# Steady-state solute spike ahead of a planar regrowth front

## Problem

A silicon melt containing a dilute solute regrows behind a planar front that moves at constant speed $V$ into the liquid. The melt is deep and unstirred, and its solute concentration is $C_0$ before regrowth starts.

(a) Set up the transport equation and the interface condition in the frame of the front.
(b) Find the steady concentration profile in the liquid and the composition of the solid.
(c) Find the solute content of the spike.
(d) Express the partition coefficient, and with it the spike, through the front speed.
(e) Show that regrowth from a uniform melt leads to the steady profile, and find the solid composition on the way there.
(f) Evaluate the results for a model of antimony in silicon at 0.5 m/s.

## Premises and conventions

1. All concentrations count solute atoms per volume. They depend on one coordinate, the normal to the front.
2. Solid and liquid have the same density, so solidification sets up no flow. In the liquid, solute moves by Fick diffusion with constant diffusivity $D$.
3. Solute does not diffuse in the solid.
4. The interface is thin and stores no solute. The solid that forms has the concentration $C_S = k\,C_L(0,t)$, where $C_L(0,t)$ is the liquid concentration at the interface. At fixed $V$ the coefficient $k$ is constant, with $0<k<1$.
5. The melt is treated as a half-space. Far from the front its concentration stays at $C_0$ and its concentration gradient vanishes.

The laboratory coordinate $x$ points from the solid into the liquid, and the front lies at $x=Vt$. The distance ahead of the front is $z=x-Vt$, so the liquid fills $z>0$.

## (a) Equation and interface condition

In the laboratory frame the liquid obeys Fick's second law, $\partial_t c = D\,\partial_x^2 c$. Write $c(x,t)=C_L(z,t)$ with $z=x-Vt$. The chain rule gives

$$
\left.\frac{\partial c}{\partial t}\right|_x=\frac{\partial C_L}{\partial t}-V\frac{\partial C_L}{\partial z},
\qquad
\frac{\partial^2 c}{\partial x^2}=\frac{\partial^2 C_L}{\partial z^2}.
$$

Hence

$$
\frac{\partial C_L}{\partial t}=D\frac{\partial^2 C_L}{\partial z^2}+V\frac{\partial C_L}{\partial z}. \tag{1}
$$

For the interface condition, count fluxes relative to the front, positive towards $+z$. Seen from the front, both phases move at velocity $-V$. The flux on the liquid side is therefore $-D\,\partial_z C_L-VC_L$, and on the solid side it is $-VC_S$. The interface stores no solute, so the two are equal at $z=0$:

$$
-D\frac{\partial C_L}{\partial z}-VC_L=-VkC_L .
$$

Rearranged, this reads

$$
-D\left.\frac{\partial C_L}{\partial z}\right|_{0}=V(1-k)\,C_L(0,t). \tag{2}
$$

The right side is the solute that the growing solid rejects per area and time. The left side is the diffusion flux that carries it into the melt.

## (b) Steady profile

In the steady state $\partial_t C_L=0$, and (1) becomes $DC_L''+VC_L'=0$. Multiplication by $e^{Vz/D}/D$ turns the left side into a total derivative:

$$
\frac{d}{dz}\left(e^{Vz/D}\,C_L'\right)=0 .
$$

So $C_L'$ is proportional to $e^{-Vz/D}$, and a second integration gives

$$
C_L(z)=A+B\,e^{-Vz/D}.
$$

The far-field condition sets $A=C_0$. At the interface $C_L(0)=C_0+B$ and $-DC_L'(0)=VB$. Condition (2) then reads

$$
VB=V(1-k)(C_0+B)\quad\Longrightarrow\quad kB=(1-k)C_0 .
$$

With $k>0$ this fixes $B$, and the steady profile is

$$
\boxed{\,C_L(z)=C_0\left[1+\frac{1-k}{k}\,e^{-Vz/D}\right]\,} \tag{3}
$$

At the interface the bracket equals $1+(1-k)/k=1/k$, so

$$
C_L(0)=\frac{C_0}{k},\qquad C_S=k\,C_L(0)=C_0 . \tag{4}
$$

The solid grows at the far-field concentration, although the liquid it touches is richer by the factor $1/k$. The same follows from conservation. In the steady state $DC_L'+VC_L$ does not depend on $z$. It equals $VC_0$ far away and, by (2), $VkC_L(0)=VC_S$ at the interface.

For $k=0$ the condition would demand $0=C_0$. A front that rejects all solute thus has no steady state in a melt with $C_0>0$.

## (c) Solute content of the spike

The excess falls by the factor $e$ over the length

$$
\delta=\frac{D}{V}.
$$

The excess solute per area of front is the integral of $C_L-C_0$:

$$
\Gamma=\int_0^\infty (C_L-C_0)\,dz
=C_0\,\frac{1-k}{k}\,\frac{D}{V}. \tag{5}
$$

## (d) Partition coefficient at finite speed

One further premise describes the exchange of atoms across the interface. Solute returns from the new solid to the liquid at the rate $V_D\,(C_S-k_eC_L(0))$ per area. Here $k_e<1$ is the equilibrium partition coefficient and $V_D$ is the diffusive speed of the interface. This linear law is the dilute form of the continuous growth model. It vanishes when the two phases are in equilibrium.

The advancing front takes in liquid of concentration $C_L(0)$ and leaves solid of concentration $C_S$. The difference $V(C_L(0)-C_S)$ must equal the return rate:

$$
V\,(C_L(0)-C_S)=V_D\,(C_S-k_eC_L(0)).
$$

Division by $C_L(0)$ gives $V(1-k)=V_D(k-k_e)$, and therefore

$$
k(V)=\frac{k_e+V/V_D}{1+V/V_D}. \tag{6}
$$

Its derivative is

$$
\frac{dk}{dV}=\frac{V_D(1-k_e)}{(V+V_D)^2}>0 ,
$$

so a faster front traps more solute. Inserting (6) in (4) gives the peak as a function of speed:

$$
\frac{C_L(0)}{C_0}=\frac{V+V_D}{V+k_eV_D}. \tag{7}
$$

A higher speed thus lowers the peak through $k$ and shortens the spike through $\delta=D/V$. Both changes reduce $\Gamma$.

## (e) Approach to the steady state

**Scaled problem.** Let regrowth start at $t=0$ from a uniform melt. Define

$$
\zeta=\frac{Vz}{D},\qquad \tau=\frac{V^2t}{D},\qquad u=\frac{C_L}{C_0}-1 .
$$

Equations (1) and (2) become

$$
u_\tau=u_{\zeta\zeta}+u_\zeta,\qquad
u_\zeta(0,\tau)+(1-k)\,[1+u(0,\tau)]=0, \tag{8}
$$

with $u(\zeta,0)=0$ and $u\to0$ as $\zeta\to\infty$.

**Laplace transform.** Let $\hat u(\zeta,p)=\int_0^\infty e^{-p\tau}u\,d\tau$ with $p>0$. The transformed equation is $\hat u''+\hat u'=p\hat u$. Its solution that decays with $\zeta$ is

$$
\hat u=B(p)\,e^{-m\zeta},\qquad m=\tfrac12+q,\qquad q=\sqrt{p+\tfrac14}.
$$

The boundary condition gives $-mB+(1-k)(1/p+B)=0$, or

$$
B(p)=\frac{1-k}{p\,(m-1+k)}. \tag{9}
$$

Because $p=(q-\tfrac12)(q+\tfrac12)$ and $m-1+k=q+k-\tfrac12$, partial fractions yield

$$
B=\frac{1-k}{k}\,\frac{1}{q-\frac12}+\frac{1}{q+\frac12}-\frac1k\,\frac{1}{q+k-\frac12}. \tag{10}
$$

**Inversion.** The function $f(\tau)=e^{b^2\tau}\,\mathrm{erfc}(b\sqrt\tau)$ has $f(0)=1$ and satisfies $f'=b^2f-b/\sqrt{\pi\tau}$. The transform of $1/\sqrt{\pi\tau}$ at argument $P$ is $1/\sqrt P$, so the transform $F$ of $f$ obeys

$$
PF-1=b^2F-\frac{b}{\sqrt P}
\quad\Longrightarrow\quad
F=\frac{1}{\sqrt P\,(\sqrt P+b)} .
$$

It follows that $1/\sqrt{\pi\tau}-b f(\tau)$ has the transform $1/(\sqrt P+b)$. Here $P=p+\tfrac14$, which multiplies the time function by $e^{-\tau/4}$. The three values of $b$ in (10) satisfy $b^2\le\tfrac14<P$, so the transforms converge.

The coefficients in (10) add up to zero, and the terms in $1/\sqrt{\pi\tau}$ cancel. With $(k-\tfrac12)^2-\tfrac14=-k(1-k)$ the remainder is

$$
u(0,\tau)=\frac{1-k}{2k}\,\mathrm{erfc}\!\left(-\frac{\sqrt\tau}{2}\right)-\frac12\,\mathrm{erfc}\!\left(\frac{\sqrt\tau}{2}\right)
+\frac{k-\frac12}{k}\,e^{-k(1-k)\tau}\,\mathrm{erfc}\!\left[(k-\tfrac12)\sqrt\tau\right].
$$

The solid composition is $C_S/C_0=k[1+u(0,\tau)]\equiv s(\tau)$. Using $\mathrm{erfc}(\pm y)=1\mp\mathrm{erf}(y)$,

$$
s(\tau)=\frac12+\frac12\,\mathrm{erf}\!\left(\frac{\sqrt\tau}{2}\right)
+\left(k-\tfrac12\right)e^{-k(1-k)\tau}\,\mathrm{erfc}\!\left[(k-\tfrac12)\sqrt\tau\right]. \tag{11}
$$

The front has then travelled $X=Vt=\tau D/V$, so (11) is also the depth profile left in the solid, with $\tau=VX/D$.

**Monotonic rise.** Equation (11) starts at $s(0)=k$. The last term tends to zero at long times, because $\mathrm{erfc}$ lies between 0 and 2, and $s\to1$. Differentiation gives

$$
\frac{ds}{d\tau}=k(1-k)\left\{\frac{e^{-\tau/4}}{\sqrt{\pi\tau}}
-\left(k-\tfrac12\right)e^{-k(1-k)\tau}\,\mathrm{erfc}\!\left[(k-\tfrac12)\sqrt\tau\right]\right\}. \tag{12}
$$

For $k\le\tfrac12$ both contributions in the braces are non-negative and the first is positive. For $k>\tfrac12$ the bound $\mathrm{erfc}(y)<e^{-y^2}/(y\sqrt\pi)$, valid for $y>0$, shows that the subtracted term is smaller than the first. So $s$ rises steadily from $k$ to 1 and takes each value between them once.

**The whole profile.** The boundary value $u(0,\tau)=s/k-1$ rises from 0 to $(1-k)/k$. By the maximum principle, $0\le u\le(1-k)/k$ throughout the melt. Compare $u(\zeta,\tau+h)$ with $u(\zeta,\tau)$ for $h>0$: the former has the larger initial and boundary values, so it is nowhere smaller. At each $\zeta$ the function $u$ is therefore non-decreasing in time and bounded, and it has a limit. For a bounded function with a limit, that limit equals $\lim_{p\to0}p\hat u$. Since $m\to1$ as $p\to0$, (9) gives

$$
\lim_{\tau\to\infty}u(\zeta,\tau)=\lim_{p\to0}\frac{(1-k)\,e^{-m\zeta}}{m-1+k}=\frac{1-k}{k}\,e^{-\zeta}.
$$

This is profile (3).

**Solute budget.** Integrate the first equation in (8) over the melt and use the boundary condition:

$$
\frac{d}{d\tau}\int_0^\infty u\,d\zeta=-u_\zeta(0,\tau)-u(0,\tau)=1-k\,[1+u(0,\tau)]=1-s(\tau).
$$

Integration over all times, with $u$ rising monotonically to its limit, gives

$$
\int_0^\infty(1-s)\,d\tau=\frac{1-k}{k}. \tag{13}
$$

Multiplied by $C_0D/V$, the right side is $\Gamma$ of (5). The solute in the spike is the solute missing from the first-grown solid.

## (f) Numerical illustration: a model of antimony in silicon

The front speed is $V=$ 0.5 m/s and the melt contains $C_0=$ 10¹⁹ cm⁻³ of solute. The model takes three assumed parameters: an equilibrium partition coefficient $k_e=$ 0.02, an interface diffusive speed $V_D=$ 0.7 m/s and a liquid diffusivity $D=$ 1.5 × 10⁻⁸ m²/s. The results below are those of this model.

**Partition coefficient.** Equation (6) gives $k=$ 0.428, which is 21.4 times $k_e$.

**Spike.** The decay length is $\delta=D/V=$ 30 nm. Equation (3) gives these liquid concentrations:

| Distance ahead of the front | $z$ (nm) | $C_L$ (cm⁻³) | $C_L/C_0$ |
|---|---|---|---|
| $0$ | 0 | 2.33 × 10¹⁹ | 2.33 |
| $\delta$ | 30 | 1.49 × 10¹⁹ | 1.49 |
| $2\delta$ | 60 | 1.18 × 10¹⁹ | 1.18 |
| $4\delta$ | 120 | 1.02 × 10¹⁹ | 1.02 |

With $k$ held at $k_e$, the interface liquid would instead reach $C_0/k_e=$ 5.00 × 10²⁰ cm⁻³. In both cases the steady solid has the concentration $C_0$.

How does the spike change with the front speed? The plot shows the steady profile (3), with $k(V)$ from (6), at 0.25, 0.5 and 1 m/s, while $k_e=$ 0.02, $V_D=$ 0.7 m/s and $D=$ 1.5 × 10⁻⁸ m²/s are held fixed. The faster front has the lower peak, and its profile falls to the far-field concentration over a shorter distance.

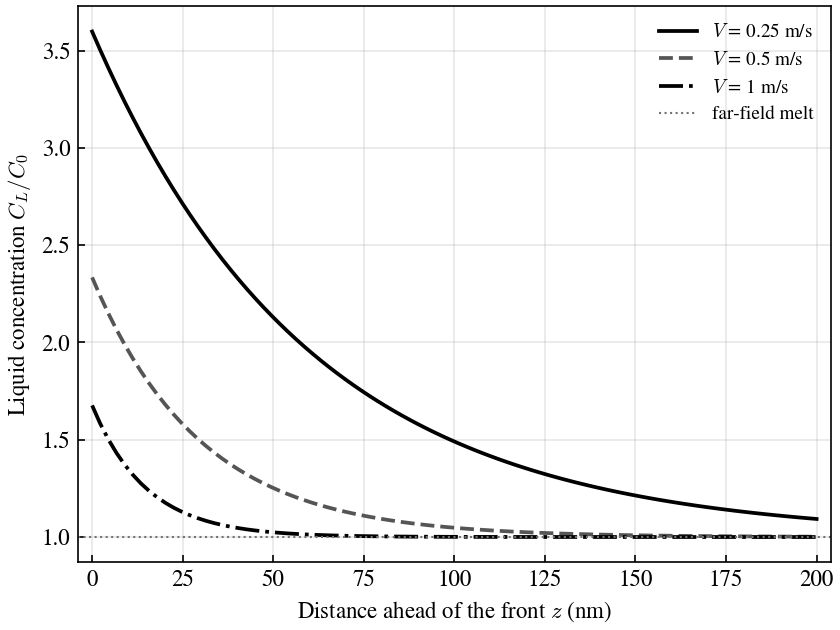

**Solute content.** Equation (5) gives $\Gamma=$ 4.00 × 10¹³ cm⁻². This is the solute originally held by a melt layer 40.0 nm thick.

**Regrowth needed.** Setting $s=$ 0.95 in (11) gives $\tau=$ 6.73. The solid thus reaches this fraction of $C_0$ after the front has travelled $X=\tau D/V=$ 202 nm, which takes 404 ns.